\section*{A neutral spin-1/2 particle bound to a line current}

The magnetic field of a straight line current binds a neutral spin-1/2 particle in a series of transverse levels proportional to $-1/N^2$, and level $N$ is $2N$-fold degenerate. This page derives that result, the Pronko--Stroganov spectrum, by factorising a $2\times2$ radial Hamiltonian. It then constructs the conserved vector behind the degeneracy and evaluates the levels for a model neutron.

\subsection*{Premises and conventions}

We use SI units and cylindrical coordinates $(r,\varphi,z)$. The Pauli matrices $\sigma_x,\sigma_y,\sigma_z$ are written in the basis in which $\sigma_z=\mathrm{diag}(1,-1)$, and $\{X,Y\}=XY+YX$. The results hold under three premises.

\begin{enumerate}
\item The particle is nonrelativistic and uncharged. It has mass $M$, spin 1/2 and magnetic moment operator $\mu\boldsymbol\sigma$, where $\mu$ is a nonzero constant of either sign.
\item The wire is an infinite line of zero thickness on the $z$ axis and carries a steady current $I\neq0$, counted positive along $+z$. Its whole interaction with the particle is the Zeeman energy $-\mu\boldsymbol\sigma\cdot\mathbf B$.
\item The transverse wave function is square integrable and has finite kinetic energy. This premise supplies the boundary condition on the wire.
\end{enumerate}

Amp\`ere's law gives $\mathbf B=\mu_0I\,\mathbf e_\varphi/(2\pi r)$, so the Hamiltonian is
\begin{equation}\label{eq:H}
H=\frac{\mathbf p^2}{2M}-\mu\boldsymbol\sigma\cdot\mathbf B
=\frac{\mathbf p^2}{2M}-\frac{C}{r}\,\sigma_\varphi,
\qquad C=\frac{\mu\mu_0I}{2\pi},
\end{equation}
where
\begin{equation}\label{eq:sphi}
\sigma_\varphi=-\sigma_x\sin\varphi+\sigma_y\cos\varphi
=\begin{pmatrix}0&-ie^{-i\varphi}\\ ie^{i\varphi}&0\end{pmatrix}.
\end{equation}
Since $\sigma_z\sigma_\varphi\sigma_z=-\sigma_\varphi$, the Hamiltonians with couplings $C$ and $-C$ are unitarily equivalent. We therefore take $C>0$ in the derivation. The eigenfunctions for $C<0$ follow by multiplication with $\sigma_z$, and the energies are the same.

\subsection*{Separation of variables}

The Hamiltonian does not depend on $z$, so we write its eigenfunctions as $e^{ikz}\psi(r,\varphi)$ with real $k$. The energy is then $E=\hbar^2k^2/(2M)+E_\perp$, where $E_\perp$ is the eigenvalue of the transverse problem for the two-component spinor $\psi$. A bound state means a transverse eigenstate that satisfies premise 3. The potential $V=-C\sigma_\varphi/r$ is homogeneous of degree $-1$ in the coordinates, so the virial theorem gives $2\langle T\rangle=-\langle V\rangle$ in a bound state, with $T$ the transverse kinetic energy. Hence
\begin{equation}\label{eq:virial}
E_\perp=-\langle T\rangle<0 .
\end{equation}

We introduce a length, an energy and the corresponding scaled variables,
\begin{equation}\label{eq:scales}
a=\frac{\hbar^2}{M|C|},\qquad
E_*=\frac{\hbar^2}{2Ma^2}=\frac{MC^2}{2\hbar^2},\qquad
\rho=\frac ra,\qquad \varepsilon=\frac{E_\perp}{E_*}.
\end{equation}
Because $C/a=2E_*$, the transverse Hamiltonian in units of $E_*$ has no free parameter:
\begin{equation}\label{eq:h}
h=-\frac{\partial^2}{\partial\rho^2}-\frac1\rho\frac{\partial}{\partial\rho}
-\frac{1}{\rho^2}\frac{\partial^2}{\partial\varphi^2}-\frac{2}{\rho}\,\sigma_\varphi .
\end{equation}

Let $J=J_z/\hbar=-i\partial_\varphi+\sigma_z/2$ be the total angular momentum about the wire in units of $\hbar$. With $\sigma_r=\sigma_x\cos\varphi+\sigma_y\sin\varphi$, one finds $[-i\partial_\varphi,\sigma_\varphi]=i\sigma_r$ and $[\sigma_z/2,\sigma_\varphi]=-i\sigma_r$. The two commutators cancel, so $J$ commutes with $h$. An eigenfunction of $J$ with eigenvalue $j$ has the form
\begin{equation}\label{eq:ansatz}
\psi=\frac{1}{a\sqrt{2\pi\rho}}
\begin{pmatrix}f(\rho)\,e^{i(j-1/2)\varphi}\\ i\,g(\rho)\,e^{i(j+1/2)\varphi}\end{pmatrix},
\qquad j=\pm\tfrac12,\pm\tfrac32,\dots,
\end{equation}
where the allowed $j$ follow from single-valuedness in $\varphi$. We collect the radial functions in a column $u=(f,g)^{\mathsf T}$. The prefactor is chosen so that $\int\psi^\dagger\psi\,d^2r=\int_0^\infty u^\dagger u\,d\rho\equiv\|u\|^2$.

By \eqref{eq:sphi}, applying $\sigma_\varphi$ to \eqref{eq:ansatz} exchanges $f$ and $g$, so $\sigma_\varphi$ acts on $u$ as $\sigma_x$. On a component $\rho^{-1/2}f\,e^{im\varphi}$, the derivative terms of \eqref{eq:h} replace $f$ by $-f''+(m^2-\tfrac14)f/\rho^2$. For $m=j\mp\tfrac12$ the coefficient $m^2-\tfrac14$ equals $j(j\mp1)$. The radial equation in sector $j$ is therefore $h_ju=\varepsilon u$, with
\begin{equation}\label{eq:hj}
h_j=-\frac{d^2}{d\rho^2}+\frac{D_j(D_j-1)}{\rho^2}-\frac{2\sigma_x}{\rho},
\end{equation}
where we have defined
\begin{equation}\label{eq:D}
D_j=\begin{pmatrix}j&0\\0&j+1\end{pmatrix}=\nu-\frac{\sigma_z}{2},
\qquad \nu=j+\tfrac12 .
\end{equation}
Since $D_j(D_j-1)=j^2-j\sigma_z$ and $\sigma_x\sigma_z\sigma_x=-\sigma_z$, we have
\begin{equation}\label{eq:reflect}
\sigma_xh_j\sigma_x=h_{-j}.
\end{equation}
Sectors $j$ and $-j$ thus have the same spectrum. Until the states are counted we take $j>0$, so that $\nu=1,2,\dots$

\subsection*{Boundary conditions}

The origin is a regular singular point of the radial system, and the Frobenius method gives four independent solutions. Two begin in the upper component, as $\rho^{j}$ and $\rho^{1-j}$; for $j=\tfrac12$ these exponents coincide and the second solution begins as $\rho^{1/2}\ln\rho$. The other two begin in the lower component, as $\rho^{j+1}$ and $\rho^{-j}$. The second solution of each pair makes $\psi$ diverge as $\ln r$ or as a negative power of $r$. In either case $\int|\nabla\psi|^2d^2r$ diverges, which premise 3 excludes.

The remaining solutions, which we call regular, form a two-parameter family:
\begin{equation}\label{eq:regular}
\begin{aligned}
f&=c_1\rho^{j}+O(\rho^{j+2}\ln\rho),\\
g&=\rho^{j+1}\Bigl(c_2-\frac{c_1}{\nu}\ln\rho\Bigr)+O(\rho^{j+3}\ln\rho).
\end{aligned}
\end{equation}
The logarithm balances the coupling term $-2f/\rho$ in the equation for $g$, because $-d^2/d\rho^2+j(j+1)/\rho^2$ turns $\rho^{j+1}\ln\rho$ into $-2\nu\rho^{j-1}$. These series may be differentiated term by term. Comparing the exponents gives two criteria. In any sector, a solution that is $O(\rho^j)$ is regular. For $j\ge\tfrac32$ the excluded solutions are unbounded, so a solution that tends to zero at the origin is regular.

At large $\rho$ the radial equation tends to $u''=|\varepsilon|u$. By Perron's theorem on linear systems whose coefficients tend to constants, each nonzero solution either grows exponentially or decays exponentially together with its derivative. A bound state is thus a regular solution that decays at infinity.

\subsection*{Factorisation}

We seek first-order operators
\begin{equation}\label{eq:A}
A_j=\frac{d}{d\rho}+W_j,\qquad A_j^\dagger=-\frac{d}{d\rho}+W_j,
\end{equation}
with a Hermitian matrix $W_j(\rho)$, such that $A_j^\dagger A_j$ differs from $h_j$ by a constant. Multiplying out gives $A_j^\dagger A_j=-d^2/d\rho^2+W_j^2-W_j'$ and $A_jA_j^\dagger=-d^2/d\rho^2+W_j^2+W_j'$. Try $W_j=-D_j/\rho+\gamma\sigma_x$ with a constant $\gamma$. Equation \eqref{eq:D} gives $\{D_j,\sigma_x\}=2\nu\sigma_x$, and $W_j'=D_j/\rho^2$, so
\begin{equation}\label{eq:riccati}
W_j^2\mp W_j'=\frac{D_j(D_j\mp1)}{\rho^2}-\frac{2\nu\gamma\,\sigma_x}{\rho}+\gamma^2 .
\end{equation}
With the upper sign this reproduces the potential in \eqref{eq:hj}, up to the constant, when $\gamma=1/\nu$. The matrix superpotential is therefore
\begin{equation}\label{eq:W}
W_j=-\frac{D_j}{\rho}+\frac{\sigma_x}{\nu}.
\end{equation}
With the lower sign, \eqref{eq:riccati} gives the potential of sector $j+1$, because $D_j+1=D_{j+1}$. Hence
\begin{equation}\label{eq:factor}
A_j^\dagger A_j=h_j+\frac1{\nu^2},\qquad
A_jA_j^\dagger=h_{j+1}+\frac1{\nu^2}.
\end{equation}
These relations are the matrix supersymmetry of the problem: the partner of $h_j$ is the same operator with $j$ raised by one. Evaluating the triple products $A_jA_j^\dagger A_j$ and $A_j^\dagger A_jA_j^\dagger$ in both groupings gives
\begin{equation}\label{eq:inter}
A_jh_j=h_{j+1}A_j,\qquad A_j^\dagger h_{j+1}=h_jA_j^\dagger .
\end{equation}
So $A_j$ and $A_j^\dagger$ carry solutions between neighbouring sectors without changing $\varepsilon$.

We must check that they also preserve the boundary conditions. Exponential decay is preserved because $W_j$ is bounded at infinity. At the origin, let $u$ be regular in sector $j$. The operator $d/d\rho-D_j/\rho$ annihilates $\rho^j$ in the upper component and $\rho^{j+1}$ in the lower one, and it turns the lower term $\rho^{j+1}\ln\rho$ into $\rho^j$. By \eqref{eq:regular}, $A_ju=O(\rho^j)$, which tends to zero and is therefore regular in sector $j+1\ge\tfrac32$. Conversely, a regular solution $v$ of sector $j+1$ has $v=O(\rho^{j+1})$ and $v'=O(\rho^j)$. Then $A_j^\dagger v=O(\rho^j)$, which is regular in sector $j$.

The same estimates show that $u^\dagger A_ju$ and $v^\dagger A_j^\dagger v$ vanish at both ends of the half-line when $u$ and $v$ are bound states. Integration by parts then leaves no boundary terms, and \eqref{eq:factor} gives, for bound states with eigenvalue $\varepsilon$,
\begin{equation}\label{eq:norms}
\|A_ju\|^2=\Bigl(\varepsilon+\frac1{\nu^2}\Bigr)\|u\|^2,\qquad
\|A_j^\dagger v\|^2=\Bigl(\varepsilon+\frac1{\nu^2}\Bigr)\|v\|^2 .
\end{equation}

\subsection*{The lowest state of each sector}

The first relation in \eqref{eq:norms} implies $\varepsilon\ge-1/\nu^2$, and equality is equivalent to $A_ju=0$. In components this condition reads
\begin{equation}\label{eq:zero}
f'=\frac{j}{\rho}f-\frac{g}{\nu},\qquad
g'=\frac{j+1}{\rho}g-\frac{f}{\nu}.
\end{equation}
Put $t=\rho/\nu$, $f=t^{j+1}F(t)$ and $g=t^{j+1}G(t)$. The system becomes
\begin{equation}\label{eq:FG}
\frac{dF}{dt}=-\frac Ft-G,\qquad \frac{dG}{dt}=-F .
\end{equation}
Eliminating $F$ gives $d^2G/dt^2+t^{-1}dG/dt-G=0$, the modified Bessel equation of order zero. The two independent solutions of \eqref{eq:FG} are thus $(F,G)=(K_1,K_0)$ and $(-I_1,I_0)$, in terms of the modified Bessel functions. The second grows exponentially and is rejected. The first decays, and since $K_1\sim1/t$ and $K_0\sim-\ln t$ at small $t$, it has the regular form \eqref{eq:regular}. Each sector therefore has one bound state at $\varepsilon=-1/\nu^2$ and none below it.

To normalise this state we use the Mellin transform of a squared Bessel function, valid for $m\ge0$ and $q>2m$:
\begin{equation}\label{eq:mellin}
\int_0^\infty t^{q-1}K_m(t)^2\,dt
=\frac{2^{q-3}\,\Gamma(q/2+m)\,\Gamma(q/2)^2\,\Gamma(q/2-m)}{\Gamma(q)} .
\end{equation}
The integral for $m=1$ is $q/(q-2)$ times that for $m=0$. Adding the two gives, for $q>2$,
\begin{equation}\label{eq:Lambda}
\Lambda(q)\equiv\int_0^\infty t^{q-1}\bigl(K_0^2+K_1^2\bigr)\,dt
=\frac{2^{q-2}\,\Gamma(q/2)^4}{(q-2)\,\Gamma(q-1)} .
\end{equation}
The normalised lowest state of sector $j$ and its mean distance from the wire are then
\begin{equation}\label{eq:lowest}
u_{\nu,j}=\frac{t^{\nu+1/2}}{\sqrt{\nu\,\Lambda(2\nu+2)}}
\begin{pmatrix}K_1(t)\\K_0(t)\end{pmatrix},
\qquad
\langle r\rangle=\nu a\,\frac{\Lambda(2\nu+3)}{\Lambda(2\nu+2)} .
\end{equation}
Both components are positive, so $u^\dagger\sigma_xu=2fg>0$. At every radius the local mean magnetic moment therefore has a positive component along the field, and the Zeeman energy density is negative.

For $\nu=1$ we have $\Lambda(4)=1$ and $\langle r\rangle=9\pi^2a/64$. The probability of finding the particle at a distance less than $\rho a$ from the wire in this state is
\begin{equation}\label{eq:P}
P(\rho)=1-\rho^2K_1(\rho)^2-\rho^3K_0(\rho)K_1(\rho).
\end{equation}
Indeed, this expression vanishes as $\rho\to0$, and by \eqref{eq:FG} its derivative is the radial density $\rho^3(K_0^2+K_1^2)$.

As the distance $\rho=r/a$ from the wire increases, the radial density $u^\dagger u$ of the normalised states \eqref{eq:lowest}, plotted for $\nu=1,2,3$, rises from zero to a single maximum and then decays exponentially. With growing $\nu$ the density broadens and moves outward. The vertical lines mark the mean distances $\langle r\rangle/a$ = 1.39, 4.88 and 10.4, each of which lies beyond the maximum of its curve.

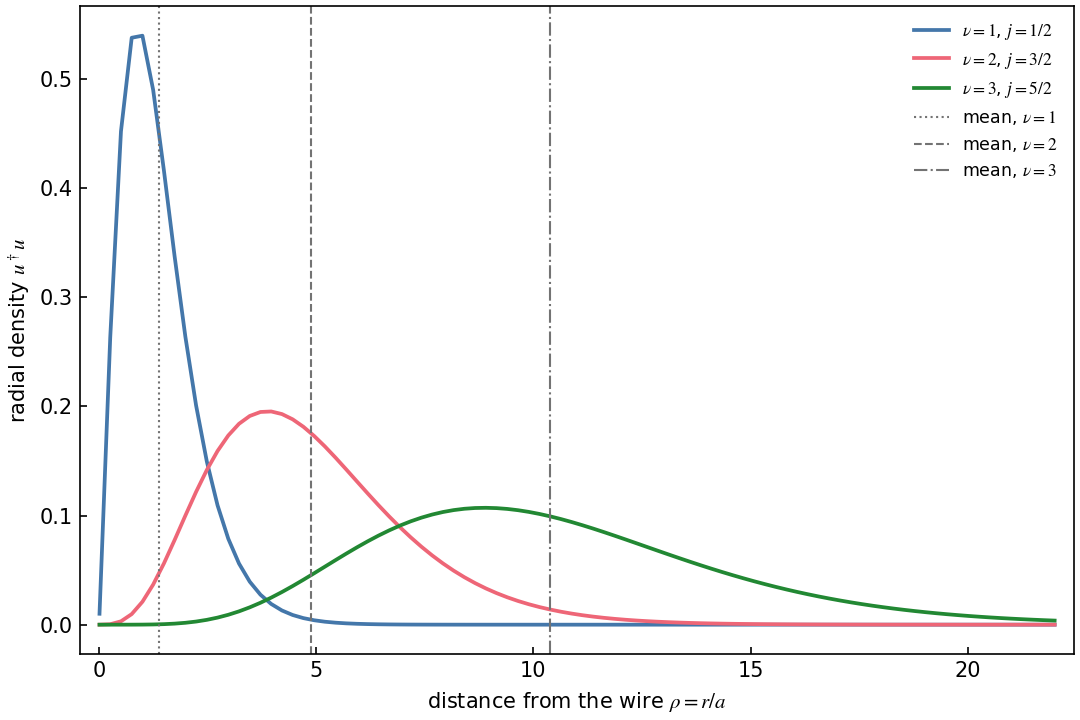

\subsection*{The complete bound spectrum}

Take any bound state $u$ of sector $j$, with eigenvalue $\varepsilon<0$. Either $A_ju=0$ and $\varepsilon=-1/\nu^2$, or $A_ju$ is a bound state of sector $j+1$ with the same eigenvalue. In the second case we apply $A_{j+1}$, and so on. A nonzero state after $n$ steps requires $\varepsilon\ge-1/(\nu+n)^2$. This bound tends to zero as $n$ grows, while $\varepsilon$ is fixed and negative, so the chain must end. If the last nonzero state is reached after $n_r$ steps, it is the lowest state of its sector, and
\begin{equation}\label{eq:eps}
\varepsilon=-\frac1{N^2},\qquad N=\nu+n_r,\qquad n_r=0,1,2,\dots
\end{equation}

Each of these values occurs. Start from the state \eqref{eq:lowest} with $\nu=N$, which lies in sector $j=N-\tfrac12$, and step down to $j=\tfrac12$ with
\begin{equation}\label{eq:ladder}
u_{N,j}=\Bigl(\frac1{\nu^2}-\frac1{N^2}\Bigr)^{-1/2}A_j^\dagger\,u_{N,j+1},
\qquad \nu=j+\tfrac12<N .
\end{equation}
By \eqref{eq:inter} and \eqref{eq:norms}, each $u_{N,j}$ is a normalised bound state with eigenvalue $-1/N^2$. There is no second independent state with the same $N$ and $j$. The reason is that, for $\nu<N$, \eqref{eq:norms} makes $A_j$ injective on that eigenspace, and the chain of these maps ends in the one-dimensional space spanned by \eqref{eq:lowest}.

Restoring the negative sectors through $u_{N,-j}=\sigma_xu_{N,j}$ and the units through \eqref{eq:scales}, we obtain
\begin{equation}\label{eq:result}
E=\frac{\hbar^2k^2}{2M}+E_N,\qquad
E_N=-\frac{MC^2}{2\hbar^2N^2},\qquad
N=n_r+|j|+\tfrac12=1,2,\dots
\end{equation}
At fixed $k$, level $N$ contains one state for each of $j=\pm\tfrac12,\dots,\pm(N-\tfrac12)$, so its degeneracy is $2N$. The binding energies scale as $I^2$ and the radii as $1/|I|$. From \eqref{eq:virial}, the root-mean-square transverse speed in any state of level $N$ is
\begin{equation}\label{eq:speed}
v_N=\sqrt{\frac{2|E_N|}{M}}=\frac{|C|}{\hbar N}.
\end{equation}

\subsection*{The hidden SO(3) symmetry}

The maps between sectors can be assembled into one conserved vector in the transverse plane,
\begin{equation}\label{eq:Q}
\mathbf Q=\frac{\{J_z,\;\mathbf e_z\times\mathbf p\}}{2MC}+\sigma_\varphi\,\mathbf e_r .
\end{equation}
To show this, form $Q_\pm=Q_x\pm iQ_y$. In scaled variables $Q_-=Q_+^\dagger$ and
\begin{equation}\label{eq:Qplus}
Q_+=\tfrac12\{J,\partial_+\}+e^{i\varphi}\sigma_\varphi,\qquad
\partial_+=e^{i\varphi}\Bigl(\partial_\rho+\frac i\rho\,\partial_\varphi\Bigr).
\end{equation}
On a component $\rho^{-1/2}f\,e^{im\varphi}$, the operator $\partial_+$ raises $m$ by one and replaces $f$ by $f'-(m+\tfrac12)f/\rho$. It therefore takes sector $j$ to sector $j+1$ and acts on $u$ as $d/d\rho-D_j/\rho$. Half the anticommutator with $J$ supplies the factor $(j+j+1)/2=\nu$. The term $e^{i\varphi}\sigma_\varphi$ also raises $j$ by one and acts on $u$ as $\sigma_x$. So $Q_+$ acts on sector $j$, for either sign of $j$, as
\begin{equation}\label{eq:Qj}
Q_j=\nu\Bigl(\frac{d}{d\rho}-\frac{D_j}{\rho}\Bigr)+\sigma_x .
\end{equation}

For $\nu\neq0$ this is $\nu A_j$, and the algebra leading to \eqref{eq:factor} and \eqref{eq:inter} does not depend on the sign of $\nu$. For $\nu=0$ it is $\sigma_x$, which connects $j=-\tfrac12$ to $j=\tfrac12$ according to \eqref{eq:reflect}. In every sector, then,
\begin{equation}\label{eq:QQ}
Q_jh_j=h_{j+1}Q_j,\qquad
Q_j^\dagger Q_j=1+\nu^2h_j,\qquad
Q_jQ_j^\dagger=1+\nu^2h_{j+1}.
\end{equation}
The first relation says that $Q_+$, and hence $\mathbf Q$, commutes with $h$. The boundary conditions are preserved in the negative sectors as well, because $\sigma_xQ_j\sigma_x=Q_{-j-1}^\dagger$ reduces those maps to the ones already checked.

On sector $j$, the other two relations give $Q_-Q_+=1+(j+\tfrac12)^2h$ and $Q_+Q_-=1+(j-\tfrac12)^2h$. Subtracting them, and recalling that $Q_\pm$ changes $j$ by $\pm1$, we find
\begin{equation}\label{eq:algebra}
[Q_+,Q_-]=-2hJ,\qquad [J,Q_\pm]=\pm Q_\pm .
\end{equation}
Within level $N$ we have $h=-1/N^2$. The operators $S_\pm=NQ_\pm$ and $S_z=J$ then satisfy $[S_+,S_-]=2S_z$ and $[S_z,S_\pm]=\pm S_\pm$, the commutation relations of the Lie algebra of SO(3). Their Casimir operator is
\begin{equation}\label{eq:casimir}
\mathbf S^2=S_-S_++S_z(S_z+1)
=N^2-\bigl(j+\tfrac12\bigr)^2+j(j+1)=N^2-\tfrac14 .
\end{equation}
This equals $s(s+1)$ with $s=N-\tfrac12$, and a multiplet of that spin has $2s+1=2N$ members. Each level is thus a single irreducible multiplet. Since $s$ is half an odd integer, the multiplet is a representation of SU(2), the double cover of SO(3).

\subsection*{Numerical illustration: a slow neutron}

Take a line current of 10 mA and a model neutron with mass $M=m_{\mathrm n}$ and an assumed magnetic moment $\mu=-1.9\,\mu_{\mathrm N}$, where $\mu_{\mathrm N}$ is the nuclear magneton. The numbers below belong to this model under premises 1 to 3. Here $C$ is negative, so the spinors are those derived above multiplied by $\sigma_z$.

Equations \eqref{eq:H} and \eqref{eq:scales} give $|C|$ = 120 neV\,nm, a length $a$ = 346 nm and an energy $E_*$ = 0.173 neV. The field at $r=a$ is 5.78 mT. The table lists the binding energies from \eqref{eq:result}, the transverse speeds from \eqref{eq:speed}, and the mean radii from \eqref{eq:lowest} for the states with $|j|=N-\tfrac12$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & degeneracy & $-E_N$ (neV) & $v_N$ (m/s) & $\langle r\rangle$ (nm)\\
\hline
1 & 2 & 0.173 & 0.182 & 480\\
2 & 4 & 0.0433 & 0.0910 & 1688\\
3 & 6 & 0.0192 & 0.0607 & 3590\\
\hline
\end{tabular}
\end{center}

The two lowest levels are separated by a frequency $(E_2-E_1)/(2\pi\hbar)$ = 31.4 kHz. By \eqref{eq:P}, a ground state of the line current has a probability of 1.1\,\% of lying within an assumed wire radius of 50 nm. If the neutron moves along the wire at 5 m/s, its axial kinetic energy is 131 neV, which exceeds the ground-state binding energy, so its total energy is positive. It nevertheless stays bound in the transverse plane, because $p_z$ is conserved and the axial energy cannot pass into the transverse motion.